TRANSITION-PATH PROBABILITY AND MEAN TRANSITION-PATH TIME

A coordinate that diffuses between two states spends part of its time on stretches of trajectory that lead from one state to the other. We derive the probability that a given position belongs to such a stretch, the frequency of these stretches and their mean duration. We then evaluate the duration for a parabolic barrier and for a flat one.

1. Premises and definitions

Dynamics. A single coordinate x performs overdamped diffusion, with a constant diffusion coefficient D, in a time-independent potential U(x) that is continuous and piecewise smooth. The temperature is T, Boltzmann's constant is k, and β = 1/(kT). The process is Markovian and its trajectories are continuous. The probability density P(x,t) and its flux J obey the Smoluchowski equation

    ∂P/∂t = −∂J/∂x,    J = −D e^(−βU) ∂(e^(βU) P)/∂x.    (1)

Equilibrium. The motion is confined, either by reflecting walls or by the growth of U, so that the integral Z = ∫ e^(−βU) dx over the whole accessible range is finite. The density of zero flux is

    ρ(x) = e^(−βU(x))/Z.    (2)

We take the process to be stationary with this density, and ergodic: averages along one long trajectory equal averages over the equilibrium ensemble.

States. State A is the region x ≤ a and state B is the region x ≥ b. The barrier region a < x < b between them has the length L = b − a.

Transition paths. An A→B transition path is a stretch of trajectory that starts at a, ends at b and lies strictly between a and b at all intermediate times. Its duration thus runs from the last exit from A to the first arrival in B. A B→A transition path is defined likewise, and TP stands for a transition path of either direction. An excursion that returns to the state it came from is not a transition path.

Frequency. The symbol ν denotes the mean number of transition paths per unit time in one direction, A→B. A prime denotes a derivative with respect to the argument.

2. The backward operator and time reversal

Multiply Eq. (1) by a smooth function f(x) and integrate by parts twice. This gives d⟨f⟩/dt = ⟨Λf⟩, with the backward operator

    Λf = D e^(βU) (e^(−βU) f′)′.    (3)

For trajectories started at x, the mean of f after a short time δt is therefore f(x) + δt Λf(x), up to terms that vanish faster than δt.

For two functions f and g, one integration by parts gives

    ∫ ρ g Λf dx = −D ∫ ρ f′ g′ dx.

The boundary terms vanish, because f′ = 0 at a reflecting wall and ρ → 0 at infinity. The right side is symmetric in f and g, so Λ is a symmetric operator with respect to the weight ρ. The same then holds for exp(tΛ), whose kernel is the density P(y,t|x) for going from x to y in a time t. This symmetry is detailed balance:

    ρ(x) P(y,t|x) = ρ(y) P(x,t|y).    (4)

By the Markov property, the joint density of the positions at a sequence of times is ρ at the first position multiplied by one transition density for each interval. Applying Eq. (4) to each factor in turn reverses the order of the positions. An equilibrium trajectory therefore has the same statistics whether it is read forward or backward in time.

3. The committor

The committor q(x) is the probability that a trajectory started at x reaches b before it reaches a. Its boundary values are q(a) = 0 and q(b) = 1. An ergodic trajectory reaches one of the two boundaries with probability 1, so the probability of reaching a first is 1 − q(x).

Start at an interior point x and wait for a time δt. The chance of touching a boundary in that time vanishes faster than δt. By the Markov property, q(x) is then the mean of q over the positions reached, which is q(x) + δt Λq(x). Hence

    Λq = 0.    (5)

By Eq. (3), e^(−βU) q′ is a constant. Integrating once more and imposing the boundary values gives

    q(x) = (1/I) ∫_a^x e^(βU(y)) dy,    I = ∫_a^b e^(βU(y)) dy.    (6)

Since q′ = e^(βU)/I is positive, q rises strictly from 0 to 1 across the barrier region.

4. The transition-path probability

Pick an instant of an equilibrium trajectory at which the position is x, with a < x < b. This instant lies on an A→B transition path when two conditions are met: the boundary touched most recently was a, and the boundary touched next will be b.

The second condition concerns the future and has the probability q(x). The first concerns the past. On the time-reversed trajectory it says that a is reached before b, so by Section 2 it has the probability 1 − q(x). For a Markov process, past and future are independent once the present position is given, and the two probabilities multiply:

    p(A→B|x) = [1 − q(x)] q(x).    (7)

For the opposite direction the past contributes q and the future contributes 1 − q, so p(B→A|x) has the same value. The two directions exclude each other, and their probabilities add:

    p(TP|x) = 2q(x)[1 − q(x)].    (8)

Completing the square gives

    p(TP|x) = 1/2 − 2[q(x) − 1/2]² ≤ 1/2.    (9)

The bound is reached where q = 1/2. Because q rises strictly, there is one such point, and by Eq. (6) it divides the integral of e^(βU) over the barrier region into equal halves. At that point the four combinations of origin and destination, A→A, A→B, B→A and B→B, each have the probability 1/4, and two of the four are transition paths.

5. The frequency of transitions

Give each member of the equilibrium ensemble the label A or B, according to the state it visited last. By Section 4, the density of members with the label A in the barrier region is

    ρ_A(x) = ρ(x)[1 − q(x)].

A label does not change between a and b, and by the Markov property it has no influence on the further motion. The density ρ_A therefore obeys Eq. (1) in the barrier region. A member loses the label A on touching b, so b acts on this density as an absorbing boundary, in agreement with ρ_A(b) = 0.

Each loss of the label A completes one A→B transition path, and each such path ends in one loss. Thus ν is the flux of ρ_A at b. Since e^(βU) ρ_A = (1 − q)/Z, Eqs. (1) and (6) give the flux Dρq′ = D/(ZI), which is the same at every x of the barrier region. Hence

    ν = D ρ(x) q′(x) = D/(ZI).    (10)

The members with the label B have the density ρq, and their flux is −Dρq′ = −ν. Transition paths from B to A therefore have the same frequency ν. Transitions of either direction occur with the frequency 2ν, and the mean interval between the ends of successive transitions is 1/(2ν).

6. The mean transition-path time

Follow one trajectory for a long time t_obs. Let it contain N transition paths from A to B, with the durations t_1, …, t_N. Their mean duration can be written as a ratio:

    (t_1 + … + t_N)/N = [(t_1 + … + t_N)/t_obs] / [N/t_obs].

As t_obs → ∞, the denominator tends to ν. The numerator is the fraction of the time spent on A→B transition paths. By ergodicity it tends to the equilibrium probability of being on such a path, which is Eq. (7) averaged with the density ρ. The mean transition-path time is therefore

    ⟨t_TP⟩ = (1/ν) ∫_a^b ρ q(1 − q) dx.    (11)

For B→A paths the numerator is the same by Section 4, and the denominator is the same by Section 5. The mean transition-path time is thus equal in the two directions. No symmetry of U was used, so the equality also holds when one state lies higher than the other. Counting both directions together doubles the numerator and the denominator and again gives Eq. (11).

Inserting Eqs. (2) and (10), we find that Z cancels:

    ⟨t_TP⟩ = (I/D) ∫_a^b e^(−βU) q(1 − q) dx.    (12)

The potential outside the barrier region does not appear in Eq. (12). Deepening the wells inside A and B increases Z and lowers ν, but leaves ⟨t_TP⟩ unchanged. A constant added to U also drops out, because it changes I and the remaining integral by reciprocal factors.

7. A second derivation from first-passage times

For a trajectory started at x, let τ be the time at which it first touches a boundary. Let χ be 1 if that boundary is b and 0 if it is a. Then ⟨χ⟩ = q(x). We define w(x) = ⟨τχ⟩, so that w/q is the mean travel time of those trajectories that reach b first. At either boundary τ = 0, so w(a) = w(b) = 0.

After a short time δt, the remaining time to the boundary is τ − δt, and χ is unchanged. The Markov property gives w = w + δt Λw + δt q to first order in δt, that is,

    Λw = −q.    (13)

A transition path starts at a, so we need the limit of w/q as x → a. By l'Hôpital's rule this is w′(a)/q′(a). To find w′(a), multiply Eq. (13) by e^(−βU)(1 − q) and integrate by parts from a to b:

    −D e^(−βU(a)) w′(a) + D ∫_a^b e^(−βU) q′ w′ dx = −∫_a^b e^(−βU) q(1 − q) dx.

In the integral on the left, e^(−βU) q′ is the constant 1/I. That integral therefore equals [w(b) − w(a)]/I, which is zero. Solving for w′(a) and dividing by q′(a) = e^(βU(a))/I gives

    w′(a)/q′(a) = (I/D) ∫_a^b e^(−βU) q(1 − q) dx,

which is Eq. (12) again.

8. The parabolic barrier

Take U = −Kx²/2 between a = −L/2 and b = L/2, where K > 0 is the magnitude of the curvature. The top lies above the two boundaries by E = KL²/8. We introduce the variable s = x√(βK/2), which runs from −σ to σ, with σ = √(βE). With the error function erf s = (2/√π) ∫_0^s e^(−v²) dv and its complement erfc s = 1 − erf s, Eq. (6) becomes

    I = √(2π/(βK)) erf σ,    q = 1/2 + (erf s)/(2 erf σ).

It follows that q(1 − q) = (erf²σ − erf²s)/(4 erf²σ). We insert this into Eq. (12), with dx = √(2/(βK)) ds, and use the fact that the integrand is even in s:

    ⟨t_TP⟩ = (kT/(DK)) Φ(σ),
    Φ(σ) = (√π/erf σ) ∫_0^σ e^(s²) (erf²σ − erf²s) ds.    (14)

Equation (14) holds for any height. To find its form for a high barrier, σ → ∞, we write erf²σ − erf²s = (1 − erf²s) − (1 − erf²σ). Then Φ = (G − R)/erf σ, with

    G = √π ∫_0^σ e^(s²) (1 − erf²s) ds,
    R = √π (1 − erf²σ) ∫_0^σ e^(s²) ds.

Step 1: R vanishes in the limit. Inserting the factor v/σ ≥ 1 into erfc σ = (2/√π) ∫_σ^∞ e^(−v²) dv shows that erfc σ < e^(−σ²)/(√π σ). Also 1 − erf²σ < 2 erfc σ. Finally, s² ≤ σs in the range of integration, so the integral in R is smaller than e^(σ²)/σ. Together these bounds give 0 < R < 2/σ².

Step 2: G is turned into a simpler integral. We use the identity

    1 − erf²s = (4/π) ∫_0^1 [e^(−s²(1 + u²))/(1 + u²)] du.    (15)

It holds because both sides equal 1 at s = 0 and both have the derivative −(4/√π) e^(−s²) erf s. When Eq. (15) is inserted into G, the factor e^(s²) cancels. The integral over s is then ∫_0^σ e^(−s²u²) ds = √π erf(σu)/(2u), so that

    G = 2 ∫_0^1 erf(σu)/[u(1 + u²)] du.

We split 1/[u(1 + u²)] into 1/u − u/(1 + u²) and substitute v = σu in the first part:

    G = 2 ∫_0^σ (erf v)/v dv − 2 ∫_0^1 [u erf(σu)/(1 + u²)] du.    (16)

Step 3: the limits of the two terms. In the second term, erf(σu) is bounded by 1 and tends to 1 for every u > 0. By dominated convergence the term tends to −2 ∫_0^1 u/(1 + u²) du = −ln 2. The first term is integrated by parts:

    2 ∫_0^σ (erf v)/v dv = 2 (erf σ) ln σ − (4/√π) ∫_0^σ e^(−v²) ln v dv.

Differentiating the gamma function Γ(z) = 2 ∫_0^∞ v^(2z − 1) e^(−v²) dv at z = 1/2 gives

    ∫_0^∞ e^(−v²) ln v dv = Γ′(1/2)/4 = −(√π/4)(γ + 2 ln 2).

Here we used Γ(1/2) = √π and the digamma value Γ′(1/2)/Γ(1/2) = −γ − 2 ln 2, where γ = 0.5772 is Euler's constant. The bound of Step 1 shows that (erfc σ) ln σ → 0. The first term of Eq. (16) is therefore ln σ² + γ + 2 ln 2 + o(1), where o(1) denotes a quantity that vanishes as σ → ∞.

Step 4: the result. Adding the two terms gives G = ln σ² + γ + ln 2 + o(1). Subtracting R and dividing by erf σ changes this by a further o(1). With σ² = E/kT we obtain, for E/kT → ∞,

    ⟨t_TP⟩ = (kT/(DK)) [ln(2 e^γ E/kT) + o(1)].    (17)

In this limit, doubling E at fixed curvature adds (kT/(DK)) ln 2 to the mean transition-path time. At fixed length, K = 8E/L² and the prefactor becomes (L²/(8D))(kT/E). It falls faster than the logarithm grows, so ⟨t_TP⟩ tends to zero as a barrier of fixed length is raised.

The exact mean transition-path time, Eq. (14), is compared in the figure with its high-barrier form, Eq. (17), as a function of E/kT at fixed K, D and T. On the logarithmic axis Eq. (17) is a straight line, which the exact curve approaches from below for high barriers; at E/kT = 10 the line is too high by 1.6%. For low barriers the logarithm fails and turns negative below E/kT = 0.28, whereas the exact time stays positive and tends to zero with E.

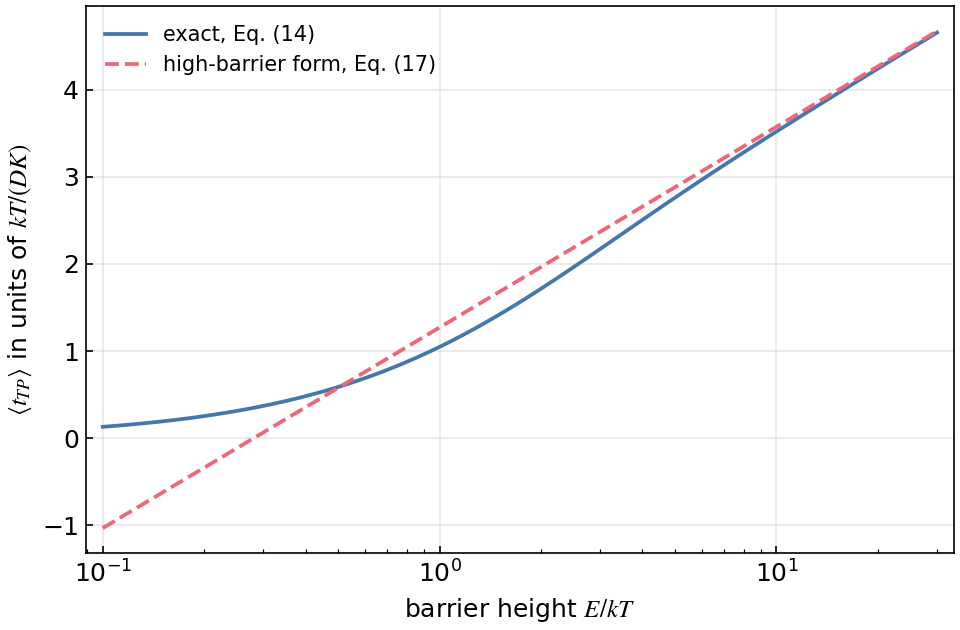

9. The flat barrier

Take U = 0 between a = 0 and b = L. Equation (6) gives I = L and q = x/L, and Eq. (8) becomes

    p(TP|x) = 2(x/L)(1 − x/L).    (18)

This equals 1/2 at the centre and has the mean value 1/3 over the barrier region. Since ρ is uniform there, one third of the time spent in the region belongs to transition paths, and two thirds belong to excursions that return. Equation (12) gives

    ⟨t_TP⟩ = (L/D) ∫_0^L (x/L)(1 − x/L) dx = L²/(6D).    (19)

The route of Section 7 confirms this. The solution of Dw″ = −x/L that vanishes at both ends is w = x(L² − x²)/(6DL), and w/q = (L² − x²)/(6D) tends to L²/(6D) as x → 0.

So does the parabolic barrier in the limit K → 0 at fixed L. To leading order erf s = 2s/√π, and Eq. (14) gives Φ = 4σ²/3. With σ² = βKL²/8, the product (kT/(DK))Φ is again L²/(6D).

10. Numerical illustration: an impurity crossing a barrier layer

Consider a model of a diffusion barrier in a thin-film stack at T = 700 K. A uniform layer of thickness L = 4 nm separates two films, A and B, each of thickness ℓ = 20 nm and each closed on its far side by a reflecting wall. The coordinate x is the depth of one impurity atom. We assume a diffusion coefficient D = 100 nm²/s throughout the stack. We also assume that the potential in both films lies lower than in the layer by H = 0.4 eV.

The two potential steps are taken as the limit of steep ramps placed just outside the interval from 0 to L. They then leave q and I unchanged, and with U = 0 in the layer

    Z = L + 2ℓ e^(βH).

With βH = 6.63 this gives Z = 3.03 × 10⁴ nm. Equations (10) and (19) give the following values for the model.

    Mean transition-path time, L²/(6D):  26.7 ms
    Frequency in one direction, ν = D/(ZL):  8.24 × 10⁻⁴ s⁻¹
    Mean interval between transitions, 1/(2ν):  607 s
    Fraction of time inside the layer, L/Z:  1.32 × 10⁻⁴
    Fraction of time on transition paths, 2ν⟨t_TP⟩ = L/(3Z):  4.39 × 10⁻⁵

The mean interval between crossings is 2.28 × 10⁴ times the mean duration of a crossing. If the assumed step is raised to H = 0.5 eV, the interval grows to 3180 s, while the mean transition-path time stays at 26.7 ms in either direction.